Reading frequency fluctuations from a two-dimensional infrared line

The vibrational frequency of a molecule in a liquid is written ω(t) = ω₀ + δω(t), where δω is the shift caused by its moving neighbours. The frequency correlation function C(t) = ⟨δω(t)δω(0)⟩, with brackets for the average over molecules, measures how much of that shift survives after a time t. Six problems connect C to the shape of a two-dimensional (2D) infrared line.

Premises and conventions

Three infrared pulses, taken as instantaneous, are separated first by a time t₁ and then by the waiting time t₂. The signal is read at a time t₃ after the last pulse. Fourier transformation over t₁ gives the excitation frequency ω₁, and over t₃ the detection frequency ω₃. Frequencies are angular. The horizontal axis is x = ω₁ − ω₀ and the vertical axis is y = ω₃ − ω₀.

The shift δω is a classical, stationary Gaussian process of zero mean, the same in both vibrational levels. We treat the 0→1 band alone, with a constant transition dipole. Population decay and rotation are taken to scale the whole band by a factor that depends on t₂ alone, and this factor is dropped.

A molecule collects the phase φ₁ = ∫δω dt between 0 and t₁, and the phase φ₃ = ∫δω dt between t₁ + t₂ and t₁ + t₂ + t₃. The non-rephasing (+) and rephasing (−) responses are

R± = ⟨exp[−i(φ₃ ± φ₁)]⟩.   (1)

The absorptive spectrum is defined as

S(x, y) = Re ∫∫ [R₊ exp(ixt₁ + iyt₃) + R₋ exp(−ixt₁ + iyt₃)] dt₁ dt₃.   (2)

Integrals run from 0 to ∞ unless other limits are stated.

Problem 1. The response

Express R± through C.

Solution. A Gaussian variable φ of zero mean obeys ⟨exp(−iφ)⟩ = exp(−⟨φ²⟩/2). The phases are linear in δω, so φ₃ ± φ₁ is such a variable, with variance ⟨φ₁²⟩ + ⟨φ₃²⟩ ± 2⟨φ₁φ₃⟩.

Integrating C over both of its time arguments gives ⟨φ₁²⟩ = 2g(t₁) and ⟨φ₃²⟩ = 2g(t₃), where the line shape function is

g(t) = ∫₀ᵗ (t − t′) C(t′) dt′.   (3)

It satisfies g(0) = g′(0) = 0 and g″ = C.

For the cross term X = ⟨φ₁φ₃⟩, take one instant t′ before the end of the first interval and another t″ after the start of the last. They are t₂ + t′ + t″ apart. Integrating C(t₂ + t′ + t″) over t′ from 0 to t₁ and over t″ from 0 to t₃ gives

X = g(t₁ + t₂ + t₃) − g(t₁ + t₂) − g(t₂ + t₃) + g(t₂).   (4)

Therefore

R± = exp[−g(t₁) − g(t₃) ∓ X].   (5)

The waiting time enters through X, which is symmetric in t₁ and t₃.

Problem 2. The line for slow fluctuations

Write Δ² = C(0) and ρ = C(t₂)/C(0), and let C vary on a time scale τ. Find S for |ρ| < 1 in the slow limit, defined as Δτ → ∞ at fixed t₂/τ.

Solution. In this limit the contributing t₁ and t₃, which scale as 1/Δ, are short compared with τ. Expand (3) and (4) to second order in them, leaving t₂ unexpanded:

g(t) = Δ²t²/2,   X = C(t₂)t₁t₃ = ρΔ²t₁t₃.

Reversing the sign of t₁ now turns the rephasing term of (2) into the non-rephasing term, so the two cover two quadrants of a single integrand. Taking the real part adds the complex conjugate, which covers the other two quadrants, and divides by 2:

S = ½ ∫∫ exp[−Δ²(t₁² + 2ρt₁t₃ + t₃²)/2 + ixt₁ + iyt₃] dt₁ dt₃,

taken over the whole plane.

Rotate both pairs of axes: p = (t₁ + t₃)/√2, q = (t₁ − t₃)/√2, ξ = (x + y)/√2 and η = (x − y)/√2. Here ξ runs along the diagonal of the spectrum and η across it. The exponent separates into

−Δ²(1 + ρ)p²/2 + iξp − Δ²(1 − ρ)q²/2 + iηq.

Each factor is the Fourier transform of a Gaussian. With A = π/[Δ²√(1 − ρ²)], the product is

S = A exp[−ξ²/(2Δ²(1 + ρ)) − η²/(2Δ²(1 − ρ))]
  = A exp[−(x² − 2ρxy + y²)/(2Δ²(1 − ρ²))].   (6)

This is a bivariate Gaussian whose correlation coefficient is ρ.

Problem 3. Centre line slope and ellipticity

The centre line joins the maxima in y of cuts taken at fixed x. Call its slope s. The ellipticity is E = (a² − b²)/(a² + b²), where a and b are the semi-axes of a contour along and across the diagonal. Find both for (6).

Solution. Complete the square:

x² − 2ρxy + y² = (y − ρx)² + (1 − ρ²)x².

At fixed x the spectrum is largest at y = ρx, so the centre line is straight with slope ρ.

The first form of (6) shows that the contour at height A exp(−1/2) has a² = Δ²(1 + ρ) and b² = Δ²(1 − ρ). Any other contour multiplies both by the same factor, which cancels in E. Hence, in the slow limit,

s = E = C(t₂)/C(0).   (7)

As ρ approaches 1 the line is a narrow ridge along the diagonal. At ρ = 0 it is circular and its centre line is horizontal.

Problem 4. A motionally narrowed part

Add an independent fast fluctuation with correlation function Δ_f² exp(−t/τ_f). Take the motional narrowing limit, τ_f → 0 at fixed Γ = Δ_f²τ_f. Find the slope at the peak without using the slow limit, and show that it is below 1.

Solution. For any exponential C(t) = Δ² exp(−t/τ), equations (3) and (4) give

g(t) = Δ²τ²[exp(−t/τ) − 1 + t/τ],
X = exp(−t₂/τ) h(t₁)h(t₃),   h(t) = Δτ[1 − exp(−t/τ)].   (8)

Insert the fast parameters. Then g tends to Γt, while X lies between 0 and Γτ_f and tends to zero. Independent fluctuations add in C, and therefore in g and X. The fast part thus multiplies both responses by exp[−Γ(t₁ + t₃)].

From here on C, Δ, ρ, g and X refer to the remaining, slower part. With w(t) = exp[−g(t) − Γt], equation (2) becomes

S = 2 ∫∫ w(t₁)w(t₃) [cosh X cos(xt₁) cos(yt₃) + sinh X sin(xt₁) sin(yt₃)] dt₁ dt₃.

Both responses are positive, so the peak lies at x = y = 0. Along the centre line ∂S/∂y = 0. Differentiating this condition with respect to x gives s = −(∂²S/∂x∂y)/(∂²S/∂y²). At the peak,

s = N/D,
N = ∫∫ t₁t₃ w(t₁)w(t₃) sinh X dt₁ dt₃,
D = ∫∫ t₃² w(t₁)w(t₃) cosh X dt₁ dt₃.   (9)

For Γ > 0 both integrals are finite, because the responses cannot exceed exp[−Γ(t₁ + t₃)]. By symmetry, t₃² in D may be replaced by (t₁² + t₃²)/2. Then

D − N = ¼ ∫∫ w(t₁)w(t₃) [(t₁ − t₃)² exp(X) + (t₁ + t₃)² exp(−X)] dt₁ dt₃ > 0.

So s < 1 at every waiting time. This includes t₂ → 0, where (7) tends to 1.

Near the peak, S = S(0, 0) − (D − N)ξ² − (D + N)η² to second order. Small contours therefore have a²/b² = (D + N)/(D − N), so E = N/D. For these contours slope and ellipticity remain equal.

Problem 5. The decay constant

Let the slower part be exponential, so that ρ = exp(−t₂/τ). Show that to leading order in ρ the slope decays with the time constant τ, whatever the value of Γ.

Solution. By (8), X = ρh(t₁)h(t₃). Thus N is odd in ρ and D is even. At leading order sinh X becomes X and cosh X becomes 1, and the double integrals in (9) factorise:

s = Kρ + O(ρ³),
K = [∫ t h(t)w(t) dt]² / [∫ w(t) dt × ∫ t² w(t) dt].   (10)

The factor K contains Γ but not t₂. At this order the narrowed part changes the amplitude of the decay and leaves its time constant at τ.

If C is a sum of exponentials, X is a sum of such products. To first order in X, the slope is then a sum of the same exponentials, each with its own constant factor.

In the slow limit K has a closed form. Put u = Δt, γ = Γ/Δ and Iₙ = ∫ uⁿ exp(−u²/2 − γu) du. Since h becomes u, equation (10) gives K = I₂/I₀. Integration by parts gives I₁ = 1 − γI₀ and I₂ = I₀ − γI₁, so

K = 1 − γI₁/I₀ = 1 + γ² − γ/I₀,
I₀ = √(π/2) exp(γ²/2) erfc(γ/√2),   (11)

where erfc is the complementary error function. This K equals 1 for γ = 0, in agreement with (7), and is below 1 for γ > 0.

How much of the slope does the narrowed part remove? The plot shows the slow-limit factor K of (11), which is s/ρ at leading order in ρ, against γ = Γ/Δ. It falls steadily from 1, reaches 0.679 at the marked value γ = 0.50 used in Problem 6, and is already below 1/2 when Γ equals Δ.

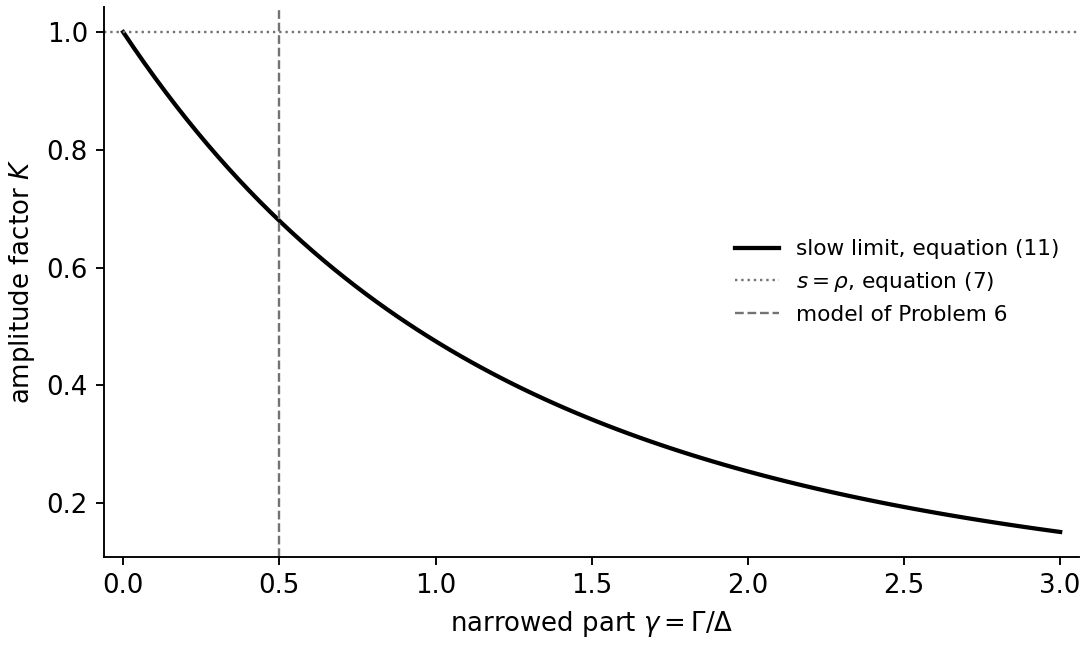

Problem 6. Thiocyanate in concentrated lithium chloride solution

Model the C–N stretch of SCN⁻ in concentrated aqueous LiCl with three assumed parameters. An exponential part with Δ = 2 rad/ps and τ = 20 ps represents the rearrangement of ions around the anion. A narrowed part with Γ = 1 ps⁻¹ represents fast motion of the water. All results below belong to this model.

Find the slope as a function of waiting time, and the decay time deduced from an early and from a late pair of spectra.

Solution. The root-mean-square shift of the slower part is Δ/(2πc) = 10.6 cm⁻¹, with c the speed of light. The dimensionless parameters are Δτ = 40 and γ = 0.50. Numerical integration of (9), with the unexpanded g and X of (8), gives:

t₂ (ps)    ρ        s        s/ρ
0          1        0.741    0.741
10         0.607    0.417    0.688
20         0.368    0.248    0.673
40         0.135    0.090    0.667
60         0.050    0.033    0.666

The initial slope is 0.741. The same integrals with Γ = 0 give 0.919. The finite value of Δτ thus takes the initial slope below 1, and the narrowed part lowers it further.

With increasing t₂, the ratio s/ρ falls towards K = 0.666, the value of (10). The slow-limit formula (11) gives 0.679.

Two spectra at waiting times t₂ and t₂ + T define an apparent decay time T/ln[s(t₂)/s(t₂ + T)]. The pair at 0 and 10 ps gives 17.4 ps. This is shorter than τ, because the higher powers of ρ in (10) make s/ρ fall over that interval. The pair at 40 and 60 ps gives 19.97 ps, within 1% of τ.

At late waiting times the centre line slope of the model thiocyanate band is therefore s = 0.666 × C(t₂)/C(0), and its decay gives the assumed rearrangement time of the surrounding ions.